Dear colleague,

Shortening the RuCp₂ dose can turn a ruthenium film into an oxide although the oxidant pulse stays the same. An oxygen balance gives the dose at which this happens and how it scales.

THE BALANCE

Let U be the number of reactive oxygen atoms per area present after the oxidant pulse, once that pulse has burnt the ligands left from the previous cycle. Let each adsorbing precursor remove ν of these atoms, and let G be the number of Ru atoms added per area and cycle. I take U and ν as independent of the dose. Oxygen that survives the precursor pulse is buried and plays no part in the next cycle. The ratio of retained oxygen to ruthenium is then

R = (U − νG)/G = U/G − ν.

The steric limit G_s belongs to a saturating dose. A dose of duration t reaches a lower cap C. I assume first-order filling of free sites, dG/dt = (G_s − G)/τ, as long as oxygen remains, and no uptake once it is used up. Integration from G = 0 gives

C = G_s(1 − e^(−t/τ)),
G = min(U/ν, C).

If U ≤ νC, the oxygen runs out or is just used up: G = U/ν, R = 0, and the film is metal. If U > νC, the cap is reached first: G = C and R = U/C − ν. The crossover is U = νC.

I add one composition limit, R ≤ 2, with RuO₂ at its upper end. The oxide branch therefore covers νC < U ≤ (ν + 2)C, and every oxide limit below is meant inside this range.

DIMENSIONAL ANALYSIS

The five inputs U, ν, G_s, t and τ contain two dimensions, area and time, if atom counts are pure numbers. Three groups remain: ν, s = t/τ and u = U/(νG_s). In these,

G/G_s = min(u, 1 − e^(−s)),
R = ν max(0, u/(1 − e^(−s)) − 1).

The scaled growth depends on u and s alone; ν sets the scale of the retained oxygen.

LIMITS IN THE DOSE

For u < 1 the crossover dose follows from 1 − e^(−s) = u:

t* = −τ ln(1 − u).

Longer doses give metal with a growth that no longer depends on t. Shorter doses give oxide.

For small s, 1 − e^(−s) = s(1 − s/2 + s²/6 − …). Inverting the series gives

R = ν[u/s − 1 + u/2 + us/12 + …].

The sum R + ν = U/G thus varies as 1/t to leading order, and its first correction is the constant νu/2. The limit R ≤ 2 requires u ≤ (1 + 2/ν)(1 − e^(−s)), so at fixed ν the limit s → 0 stays inside the composition range only if u tends to zero with s.

Just below the crossover, put δ = (t* − t)/τ. Then e^(−s) = (1 − u)e^δ, and expansion in δ gives

R = ν[(1 − u)δ/u + (1 − u)(2 − u)δ²/(2u²) + …].

The oxygen content starts from zero with a finite slope.

For u > 1 no dose gives metal. At large s, 1/(1 − e^(−s)) = 1 + e^(−s) + …, so

R = U/G_s − ν + (U/G_s)e^(−s) + ….

The first two terms are the saturated result, and the third is the leading cost of a finite dose. At u = 1 they cancel, and R = ν/(e^s − 1) falls as νe^(−s).

LIMITS IN THE OTHER PARAMETERS

Oxygen supply U, at fixed C. For U below νC, G = U/ν is linear without further correction. Above it, G stays at C and R rises with slope 1/C until U = (ν + 2)C.

Oxygen removal ν, at fixed U and C. The crossover is ν* = U/C. Above it the film is metal and G falls as 1/ν. Below it R = ν* − ν. As ν → 0, R tends to U/C with the leading correction −ν; this limit lies in the composition range if U ≤ 2C.

Steric limit G_s, at fixed t. The crossover is G_s* = U/[ν(1 − e^(−s))]. Above it the film is metal and G does not depend on G_s. Below it R + ν varies as 1/G_s. For large G_s, u is small and −ln(1 − u) = u + u²/2 + …, so

t* = τ[U/(νG_s)][1 + U/(2νG_s) + …].

As u approaches 1 from below, t* instead grows as τ ln[1/(1 − u)].

Filling time τ. It enters through t/τ, so a large τ at fixed t is the short-dose limit and a small τ is the long-dose limit.

HOW WIDE IS THE OXIDE WINDOW?

Let t₂ be the dose at which R = 2, where C = U/(ν + 2). For u < 1, subtraction from t* gives

t* − t₂ = τ ln{1 + 2u/[(ν + 2)(1 − u)]}.

For large ν at fixed u this tends to 2τu/[ν(1 − u)]. A precursor that removes more oxygen then passes from dioxide to metal over a narrower span of dose.

NUMBERS FOR RuCp₂

Burning both C₅H₅ ligands completely to CO₂ and H₂O takes 2·10 + 10/2 = 25 oxygen atoms per Ru. I assume that a fraction 0.2 of this oxygen is taken up in the precursor pulse, so ν = 5.0. I also assume U = 15 nm⁻², G_s = 4 nm⁻² and τ = 0.5 s. What follows describes this model, not a measured process.

The oxygen group is u = 0.750, so a crossover exists, at t* = 0.693 s. The sequence is:

• Dose 0.384 s: G = 2.14 nm⁻², R = 2.
• Dose 0.5 s: G = 2.53 nm⁻², R = 0.932.
• Dose 0.693 s: G = 3 nm⁻², R = 0.
• Dose 2 s: G = 3 nm⁻², R = 0.

The window from dioxide to metal is 0.310 s wide. At its metal end, R rises by 3.33 per second of dose removed, to first order.

Dose t is varied in the plot, with ν = 5.0, G_s = 4 nm⁻² and τ = 0.5 s held fixed; the two curves give the oxygen supply U at the crossover and at R = 2. The film is metal below the lower curve and oxide between the two. Shortening the dose at U = 15 nm⁻² means moving left along the horizontal line, which leaves the metal region at 0.693 s and reaches the dioxide limit at 0.384 s.

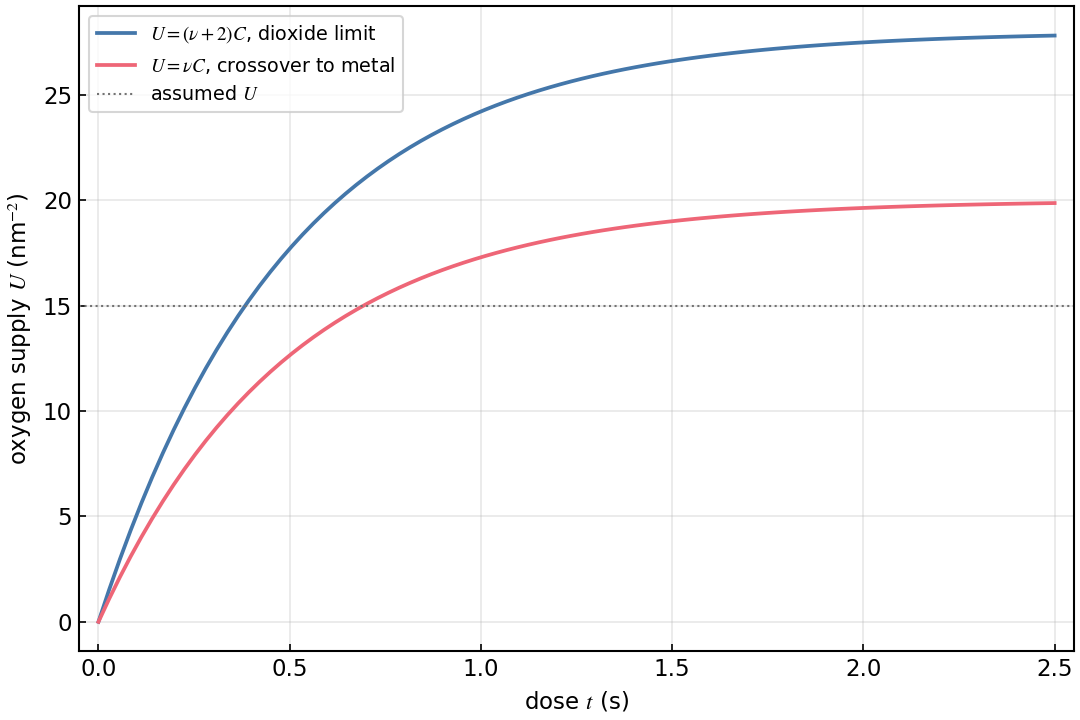

The crossover also moves with the oxidant pulse. Differentiating t* gives

d ln t*/d ln U = u/[(1 − u) ln(1/(1 − u))],

here 2.16. A small fractional increase in U therefore requires a fractional increase in dose 2.16 times as large to stay at the crossover.

A TEST FOR YOUR REACTOR

On the oxide branch R = U/G − ν, whatever the filling law. Measure G and R at two short doses, with the oxidant pulse unchanged. Then

U = (R₁ − R₂)/(1/G₁ − 1/G₂),
ν = U/G₁ − R₁.

Their quotient U/ν predicts the growth plateau at long dose, if that dose reaches the metal branch. A plateau elsewhere would show that at least one premise fails: U or ν changes with dose, or the buried oxygen takes part in later cycles, or uptake continues after the oxygen is spent.

Yours,
M.